\section*{Quarter-power creep law for a domain wall in a thin film}

A magnetic domain wall that behaves as an elastic line in short-range random-bond disorder, and that is driven by a field $H$ far below the depinning field $H_{\mathrm{dep}}$, moves with the speed $v$ given by
\begin{equation}
\ln v=\ln v_0-\frac{U_c}{k_BT}\left(\frac{H_{\mathrm{dep}}}{H}\right)^{1/4}.
\label{law}
\end{equation}
Here $T$ is the temperature, $U_c$ an energy set by the disorder and the wall's stiffness, and $v_0$ a speed; both speeds are measured in the same unit.

The premises are these.
\begin{itemize}
\item The wall is straight across the film thickness $d$. Its position is a single-valued function $u(x)$ with small slope, its energy per area $\sigma$ is independent of direction, and distant parts of it do not interact.
\item The disorder energy per length, $V(x,u)$, is Gaussian with zero mean. It is uncorrelated along $x$ and has the correlation length $\xi$ along $u$.
\item One energy scale governs each length $L$: elastic costs, free-energy fluctuations and barriers grow with the same power of $L$.
\item Motion is thermally activated, and $v_0$ does not depend on $H$.
\end{itemize}
Numerical factors of scaling estimates are set to one. By convention, $H_{\mathrm{dep}}$ is the field at which the critical segment found in Problem 4 has shrunk to the pinning length $L_c$ of Problem 3. ``Far below depinning'' means $H\ll H_{\mathrm{dep}}$.

\subsection*{Problem 1. Energy of the driven line}

\textbf{Statement.} The film has saturation magnetisation $M$, perpendicular to its plane. The field is parallel to the magnetisation of the domain that grows when $u$ increases. Show that, up to a constant,
\begin{equation}
E[u]=\int\left[\frac{\kappa}{2}\left(\frac{du}{dx}\right)^2+V(x,u)-fu\right]dx,
\qquad \kappa=\sigma d,\qquad f=2\mu_0MHd .
\label{energy}
\end{equation}

\textbf{Solution.} A wall element above $dx$ has length $\sqrt{1+u'^2}\,dx$ and area $d\sqrt{1+u'^2}\,dx$. For small slope its energy is $\sigma d(1+u'^2/2)\,dx$. The first term is a constant, and the second is the elastic term with $\kappa=\sigma d$.

The Zeeman energy density is $-\mu_0MH$ in the growing domain and $+\mu_0MH$ in the other. An advance $\delta u$ over $dx$ converts the volume $d\,\delta u\,dx$ from the second to the first and changes the energy by $-2\mu_0MHd\,\delta u\,dx$. This is the term $-fu$.

\subsection*{Problem 2. Roughness exponent 2/3}

\textbf{Statement.} Let $f=0$. On scales above $\xi$, take
\begin{equation}
\langle V(x,u)V(x',u')\rangle=D\,\delta(x-x')\,\delta(u-u').
\end{equation}
Let displacements over a length $L$ scale as $L^{\zeta}$ and free-energy differences as $L^{\theta}$. Show that $\zeta=2/3$ and $\theta=1/3$.

\textbf{Solution.} Two relations between the exponents are needed.

\emph{First relation: tilt.} Fix the ends at $u(0)=0$ and $u(L)=a$, and write $u=y+ax/L$, so that $y$ vanishes at both ends. The cross term in the elastic energy is proportional to $\int y'\,dx=0$, so
\begin{equation}
\int_0^L\frac{\kappa}{2}u'^2dx=\frac{\kappa a^2}{2L}+\int_0^L\frac{\kappa}{2}y'^2dx .
\end{equation}
The shifted disorder $V(x,y+ax/L)$ has the same statistics as $V(x,y)$, because $V$ is uncorrelated along $x$ and its statistics are invariant under shifts of $u$. The mean free energy therefore rises by $\kappa a^2/(2L)$. With $a\sim L^{\zeta}$ and one energy scale per length,
\begin{equation}
\theta=2\zeta-1 .
\label{tilt}
\end{equation}

\emph{Second relation: random walk of the free energy.} Let $Z(x,u)$ be the partition function of a line that ends at $(x,u)$. A further slice $dx$ spreads the end by a Gaussian of variance $k_BT\,dx/\kappa$ and contributes the factor $\exp(-V\,dx/k_BT)$. Thus
\begin{equation}
\frac{\partial Z}{\partial x}=\frac{k_BT}{2\kappa}\frac{\partial^2Z}{\partial u^2}-\frac{V}{k_BT}Z .
\end{equation}
For $F=-k_BT\ln Z$ this becomes
\begin{equation}
\frac{\partial F}{\partial x}=\nu\frac{\partial^2F}{\partial u^2}-\frac{1}{2\kappa}\left(\frac{\partial F}{\partial u}\right)^2+V,\qquad \nu=\frac{k_BT}{2\kappa}.
\label{kpz}
\end{equation}

Discretise $u$ on a ring with spacing $\epsilon$ and slopes $g_i=(F_{i+1}-F_i)/\epsilon$. Represent the second derivative by $(g_i-g_{i-1})/\epsilon$ and the squared slope by $N_i=(g_i^2+g_ig_{i-1}+g_{i-1}^2)/3$. The noise on each site has strength $D/\epsilon$. The distribution
\begin{equation}
P\propto\exp\left(-\frac{\nu\epsilon}{D}\sum_ig_i^2\right)
\label{stationary}
\end{equation}
is stationary in $x$, for the following reasons.
\begin{itemize}
\item It satisfies $\partial P/\partial F_i=(2\nu/D)(g_i-g_{i-1})P$. The linear drift current $\nu(g_i-g_{i-1})P/\epsilon$ therefore cancels the diffusion current $(D/2\epsilon)\,\partial P/\partial F_i$ on every site.
\item The nonlinear term contributes in proportion to $\sum_i\partial(N_iP)/\partial F_i$. This equals $P$ times
\begin{equation}
\sum_i\left[\frac{g_{i-1}-g_i}{3\epsilon}+\frac{2\nu}{3D}\left(g_i^3-g_{i-1}^3\right)\right]=0,
\end{equation}
because both sums telescope around the ring.
\end{itemize}
On a long ring the slopes are thus independent, each with variance $D/(2\nu\epsilon)$. Adding $|u|/\epsilon$ steps of height $\epsilon g_i$ gives
\begin{equation}
\left\langle[F(u)-F(0)]^2\right\rangle=\frac{D}{2\nu}|u| .
\end{equation}
Free-energy differences grow as $|u|^{1/2}$. With $|u|\sim L^{\zeta}$ this means $\theta=\zeta/2$. Together with (\ref{tilt}), $2\zeta-1=\zeta/2$, so $\zeta=2/3$ and $\theta=1/3$.

\subsection*{Problem 3. Pinning length and energy scale}

\textbf{Statement.} On the scale of $\xi$, let the random energy of a segment of length $L$ have variance $wL$. Show that elastic and random energies balance at
\begin{equation}
L_c=\left(\frac{\kappa^2\xi^4}{w}\right)^{1/3},\qquad
U_0=\frac{\kappa\xi^2}{L_c}=\left(\kappa\xi^2w\right)^{1/3},
\label{larkin}
\end{equation}
and that for $L>L_c$
\begin{equation}
u(L)=\xi\left(\frac{L}{L_c}\right)^{2/3},\qquad
U(L)=U_0\left(\frac{L}{L_c}\right)^{1/3}.
\label{scales}
\end{equation}

\textbf{Solution.} Displacing a segment by $\xi$ costs the elastic energy $\kappa\xi^2/L$ and can gain the random energy $\sqrt{wL}$. The cost falls with $L$ and the gain rises, so they cross once, where $L^3=\kappa^2\xi^4/w$. Inserting this length in the cost gives $U_0$. Shorter segments stay straight on the scale of $\xi$, and longer ones adapt to the disorder.

Above $L_c$ the exponents of Problem 2 apply. Matching the amplitudes to $\xi$ and $U_0$ at $L=L_c$ gives (\ref{scales}). The two expressions agree with each other, since $\kappa u(L)^2/L=U_0(L/L_c)^{1/3}$.

The matching presumes that thermal wandering over $L_c$, which is $\sqrt{k_BTL_c/\kappa}$, stays below $\xi$. Squaring this condition gives $k_BT<U_0$.

\subsection*{Problem 4. Barrier in a weak field}

\textbf{Statement.} A segment of length $L$ advances by $u(L)$. Show that the highest energy it must reach is
\begin{equation}
U(H)=U_c\left(\frac{H_{\mathrm{dep}}}{H}\right)^{1/4},\qquad
U_c=\frac45U_0,\qquad
H_{\mathrm{dep}}=\frac{\sigma\xi}{10\,\mu_0ML_c^2},
\label{barrier}
\end{equation}
and that it is reached at
\begin{equation}
L^*=L_c\left(\frac{H_{\mathrm{dep}}}{H}\right)^{3/4},\qquad
u^*=\xi\left(\frac{H_{\mathrm{dep}}}{H}\right)^{1/2}.
\label{segment}
\end{equation}

\textbf{Solution.} Put $s=L/L_c$. The barrier from disorder and elasticity is $U_0s^{1/3}$. The field does the work $fLu(L)=gs^{5/3}$ with $g=fL_c\xi$. The net energy is
\begin{equation}
\mathcal E(s)=U_0s^{1/3}-gs^{5/3},\qquad
\frac{d\mathcal E}{ds}=\frac{s^{-2/3}}{3}\left(U_0-5gs^{4/3}\right).
\label{net}
\end{equation}
The derivative is positive for small $s$ and negative for large $s$, so there is one maximum, at $s^*=(U_0/5g)^{3/4}$. There $gs^{*4/3}=U_0/5$, and
\begin{equation}
\mathcal E(s^*)=U_0s^{*1/3}\left(1-\frac15\right)=\frac45U_0\left(\frac{U_0}{5g}\right)^{1/4}.
\end{equation}

By the convention for $H_{\mathrm{dep}}$, $s^*=1$ at $H=H_{\mathrm{dep}}$, that is, $5g=U_0$. With $g=2\mu_0MHdL_c\xi$ and $U_0=\sigma d\xi^2/L_c$ the thickness cancels, and $H_{\mathrm{dep}}$ takes the form in (\ref{barrier}). Since $g\propto H$, $U_0/5g=H_{\mathrm{dep}}/H$, which gives (\ref{barrier}) and (\ref{segment}).

Constant shape factors that multiply $U_0$ or $g$ leave the power $1/4$ as it is. The use of (\ref{scales}) requires $L^*\gg L_c$, hence $H\ll H_{\mathrm{dep}}$.

\subsection*{Problem 5. From barrier to speed}

\textbf{Statement.} Derive (\ref{law}). Show that speeds $v_1$ and $v_2$ at fields $H_1$ and $H_2$ fix the product
\begin{equation}
\frac{U_cH_{\mathrm{dep}}^{1/4}}{k_BT}=\frac{\ln(v_2/v_1)}{H_1^{-1/4}-H_2^{-1/4}},
\label{slope}
\end{equation}
and that a wall may drift by at most $\delta$ in a time $\tau$, with $\delta<v_0\tau$, if
\begin{equation}
H\le H_{\mathrm{hold}}=H_{\mathrm{dep}}\left[\frac{U_c}{k_BT\ln(v_0\tau/\delta)}\right]^4 .
\label{hold}
\end{equation}

\textbf{Solution.} By (\ref{net}) the energy falls once a segment has grown beyond $L^*$, so the advance continues downhill after the barrier has been passed. The passage sets the pace, and its rate carries the Arrhenius factor:
\begin{equation}
v=v_0\exp\left[-\frac{U(H)}{k_BT}\right].
\end{equation}
Inserting (\ref{barrier}) and taking the logarithm gives (\ref{law}).

Subtracting (\ref{law}) at $H_1$ from (\ref{law}) at $H_2$ removes $v_0$ and gives (\ref{slope}). A plot of $\ln v$ against $H^{-1/4}$ is a straight line whose slope is minus this product. Replacing $H_{\mathrm{dep}}$ by $bH_{\mathrm{dep}}$ and $U_c$ by $b^{-1/4}U_c$ leaves the line unchanged, so its slope does not determine the two factors separately.

The drift stays within $\delta$ if $v\tau\le\delta$, which means $U(H)\ge k_BT\ln(v_0\tau/\delta)$. The barrier falls as $H$ rises, and solving the equality for $H$ gives (\ref{hold}).

Differentiating (\ref{law}) also yields the local sensitivity
\begin{equation}
\frac{d\ln v}{d\ln H}=\frac{U(H)}{4k_BT}.
\label{sens}
\end{equation}

\subsection*{Problem 6. A GaMnAs model film below its Curie temperature}

\textbf{Statement.} A model film of the GaMnAs kind is 20 nm thick and forms a track 10000 nm wide. It is held at 50 K, below an assumed Curie temperature of 100 K. Perpendicular magnetisation is assumed. The further assumed parameters, all at the film temperature, are
\begin{itemize}
\item wall energy $\sigma$ = 10⁻⁴ J/m$^2$ and magnetisation $M$ = 20000 A/m;
\item disorder correlation length $\xi$ = 10 nm and pinning length $L_c$ = 40 nm;
\item speed prefactor $v_0$ = 10 m/s.
\end{itemize}
Find the wall speed at 25 A/m and at 80 A/m. Then find the largest constant stray field for which a stored wall drifts by no more than 1000 nm in 3600 s.

\textbf{Solution.} Equations (\ref{larkin}) and (\ref{barrier}) give
\begin{itemize}
\item $U_0$ = 31.2 meV and $U_c$ = 25.0 meV;
\item $k_BT$ = 4.31 meV, hence $U_c/k_BT$ = 5.79;
\item $H_{\mathrm{dep}}$ = 2490 A/m.
\end{itemize}
The premises are assumed for the model film; its parameters satisfy $d<L_c$ and $k_BT<U_0$, and both fields lie below a tenth of $H_{\mathrm{dep}}$. Equations (\ref{segment}) and (\ref{law}) then give the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
Field (A/m) & 25 & 80 \\
\hline
$U(H)/k_BT$ & 18.3 & 13.7 \\
$L^*$ (nm) & 1260 & 527 \\
$u^*$ (nm) & 99.7 & 55.8 \\
$v$ (nm/s) & 113 & 1.14 × 10⁴ \\
\hline
\end{tabular}
\end{center}

Raising the field by a factor of 3.20 raises the speed by a factor of 101. By (\ref{sens}), the local power of $v$ in $H$ falls from 4.57 at the lower field to 3.42 at the higher one.

For storage, (\ref{hold}) gives $H_{\mathrm{hold}}$ = 8.03 A/m. At this field the critical segment is 2950 nm long, which fits within the track width, and it advances by 176 nm, which is less than the permitted drift.  These speeds and the holding field belong to the model film, since they rest on its assumed parameters.

The step from (\ref{law}) to (\ref{hold}), which solves $v\tau=\delta$ for the field, is shown in the plot of $v$ against $H$ on logarithmic axes, with $U_c/k_BT$ = 5.79, $H_{\mathrm{dep}}$ = 2490 A/m and $v_0$ = 10 m/s held fixed. The curve crosses the permitted mean speed $\delta/\tau$ = 0.278 nm/s at $H_{\mathrm{hold}}$, well below the two tabulated fields. It becomes less steep as the field rises, as (\ref{sens}) requires.

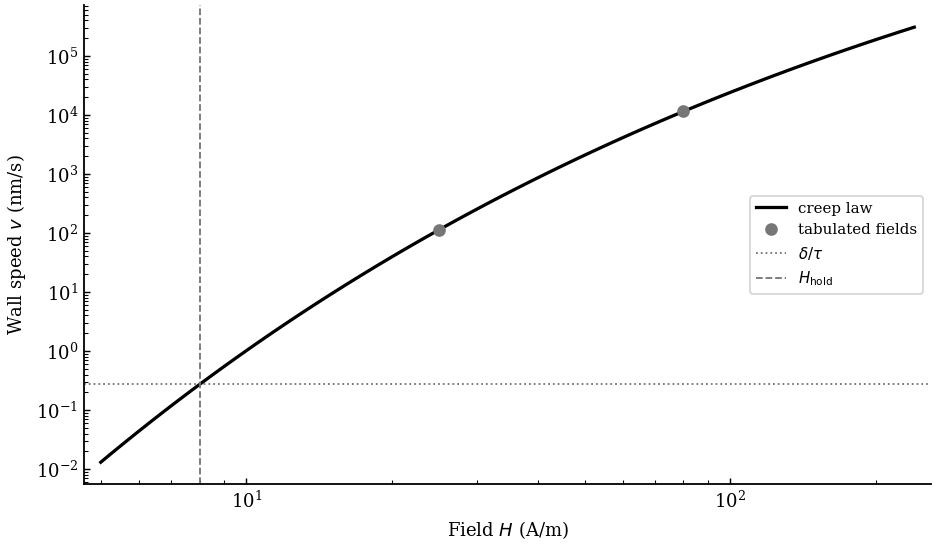

